V AND T STATES OF ETHYLENE: WHEN TWICE THE EXCHANGE INTEGRAL IS NOT THE GAP

THE QUESTION

Planar ethylene, with its nuclei fixed, has one electron in a bonding π orbital a and one in a π* orbital b. The singlet is called V and the triplet T. The other electrons fill a closed-shell core.

Conventions: the orbitals are real and orthonormal, and the Hamiltonian is nonrelativistic and spin-free. In (ij|kl), electron 1 has the product ij and electron 2 the product kl. Then J_ab = (aa|bb) and K_ab = (ab|ab). The operator h' is the one-electron Hamiltonian plus the Coulomb and exchange field of the core, and h'_a = ⟨a|h'|a⟩.

The model freezes the core and a, in both states alike. The π* orbital may relax within two orthonormal orbitals v and d of the same symmetry:

b = cos θ v + sin θ d

Here v is defined as the orbital that minimises the T energy, and d is orthogonal to it. Four parameters are assumed, so the results belong to the model and are not measured properties of ethylene:

K_vv = (av|av) = 3.0 eV
K_dd = (ad|ad) = 0.2 eV
K_vd = (av|ad) = 0.6 eV
D = E_T(d) − E_T(v) = 4.5 eV

Wanted is the gap between the separately relaxed states:

Δ = min E_V(b) − min E_T(b)

THE TWO ENERGIES

The open-shell electrons have the spatial functions (ab + ba)/√2 in V and (ab − ba)/√2 in T, where the first letter belongs to electron 1.

Pause and predict: which terms differ between the two energies?

The direct terms give h'_a + h'_b + J_ab in both. The one-electron cross terms vanish because ⟨a|b⟩ = 0. The repulsion cross terms give +K_ab in V and −K_ab in T. Hence

E_V(b) = E_core + h'_a + h'_b + J_ab + K_ab     (1)
E_T(b) = E_core + h'_a + h'_b + J_ab − K_ab     (2)

At one common pair a, b the difference is 2K_ab.

WRONG ATTEMPT: THE ANSWER IN THIS SECTION IS FALSE

W1. The T energy is lowest at b = v.

W2. The V energy is stationary against mixing a with b, because (aa|ab) = (bb|ab) by symmetry. So v is the relaxed orbital of V as well.

W3. Both states now share their orbitals, and (1) minus (2) gives Δ = 2K_vv = 6 eV.

Pause and predict: what slope should E_V have at θ = 0 if W2 is right?

THE SYMPTOM

The slope should be zero. To find it, define for trial orbitals f and g

A_fg = ⟨f|h'|g⟩ + (aa|fg)
K_fg = (af|ag)

With a frozen, (1) and (2) are a constant plus the quadratic form of A + K for V and of A − K for T. At θ = 0 the slope of such a form is twice its vd element.

For T the slope vanishes, since v is its minimum:

2(A_vd − K_vd) = 0, so A_vd = K_vd     (3)

For V the slope is therefore

dE_V/dθ = 2(A_vd + K_vd) = 4K_vd = 2.40 eV per radian     (4)

It is not zero. A small turn to negative θ lowers E_V, so v is not the relaxed orbital of V.

THE FAULTY LINE

The fault is the second sentence of W2. Its first sentence is true, as a rotation by an angle φ shows:

a → cos φ a + sin φ b
b → −sin φ a + cos φ b

Pause and predict: what happens to ab − ba, and what to ab + ba?

Multiplying out gives

(ab − ba)/√2 → (ab − ba)/√2
(ab + ba)/√2 → cos 2φ (ab + ba)/√2 + sin 2φ (bb − aa)/√2

The triplet is invariant. The singlet mixes with bb − aa. In the coupling between these two singlet functions the terms in h'_ab cancel, which leaves (bb|ab) − (aa|ab). Therefore

dE_V/dφ at φ = 0 equals 4[(bb|ab) − (aa|ab)]     (5)

The singlet is stationary against this rotation if and only if (aa|ab) = (bb|ab). In planar ethylene a is odd and b is even under inversion through the molecular centre. The products aa and bb are even, ab is odd, and the distance between the electrons is unchanged when both are inverted. Both integrals are thus zero, for each b in the model.

Condition (5) concerns the mixing of a with b. It says nothing about the mixing of v with d, where (4) finds a slope. W2 took one stationarity condition for all of them.

THE MENDED DERIVATION

Each state needs its own minimum. For T it is E_T(v), which serves as the zero of energy.

Pause and predict: with this zero, what matrix represents V in the basis v, d?

Equation (3) and the definition of D turn A + K into

vv element: 2K_vv
dd element: D + 2K_dd
vd element: 2K_vd

The minimum of a quadratic form over normalised orbitals is its lowest eigenvalue. With

δ = K_vv − K_dd − D/2
ρ = √(δ² + 4K_vd²)

the gap is

Δ = K_vv + K_dd + D/2 − ρ = 4.13 eV     (6)

The minimising orbital b_V has cos 2θ = −δ/ρ and sin 2θ = −2K_vd/ρ. Its weight on d is

sin²θ = (1 + δ/ρ)/2 = 0.708

whereas the T orbital has weight zero there.

Pause and predict: would twice the exchange integral be right if it were evaluated with b_V instead of v?

Let K_V = (a b_V|a b_V) be the exchange integral with b_V. Inserting b_V into the exchange form gives

2K_V = K_vv + K_dd − [(K_vv − K_dd)δ + 4K_vd²]/ρ = 0.942 eV

This misses Δ from the other side. The variational principle explains both signs. From E_V(b_V) ≤ E_V(v) follows Δ ≤ 2K_vv. From E_T(v) ≤ E_T(b_V) follows Δ ≥ 2K_V. Together:

2K_V ≤ Δ ≤ 2K_vv     (7)

THE SIZE OF THE ERROR

π* orbital used | Quantity | Value in eV
v for both states | 2K_vv | 6
b_V for both states | 2K_V | 0.942
b_V for V, v for T | Δ | 4.13

The wrong attempt overestimates the model's V–T gap by

2K_vv − Δ = E_V(v) − E_V(b_V) = 1.87 eV

or 45 % of the correct gap. This error is the relaxation energy of V that W3 left out.

The V and T energies are compared over the same range of θ, both measured from E_T(v), with K_vv = 3.0 eV, K_dd = 0.2 eV, K_vd = 0.6 eV and D = 4.5 eV. T has its minimum at θ = 0, where the V curve still slopes; V has its own at θ = −1.00 rad. The height of the V minimum above the T minimum is Δ, whereas the vertical distance between the curves is 2K_vv at θ = 0 and 2K_V at b_V.

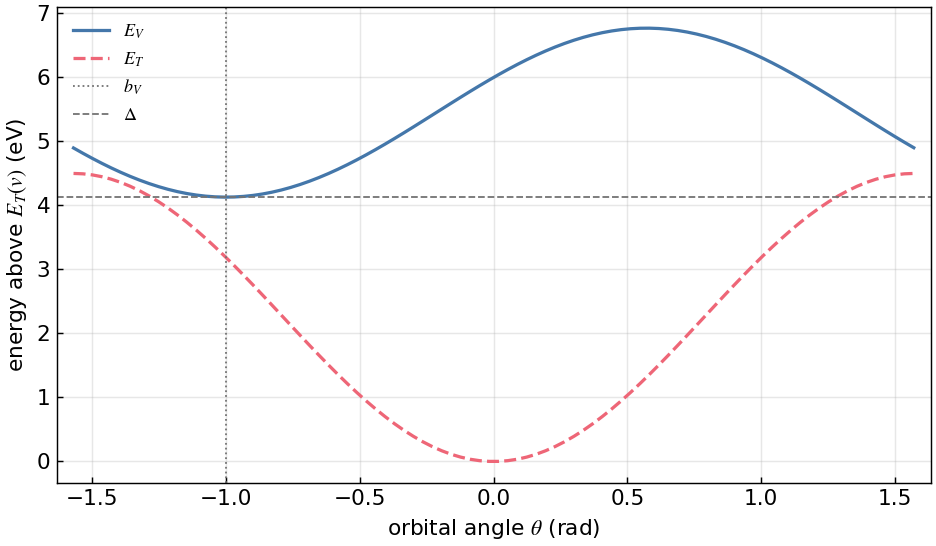

A LAST PREDICTION

Set K_vd = 0 and keep the other three parameters. The slope (4) is now zero. Is 2K_vv the gap?

No. The V matrix is diagonal, and its lower element is D + 2K_dd = 4.90 eV, which lies below 2K_vv = 6 eV. The orbital v is then stationary for V but is not its minimum. In this model 2K_vv equals Δ if and only if K_vd = 0 and 2K_vv ≤ D + 2K_dd.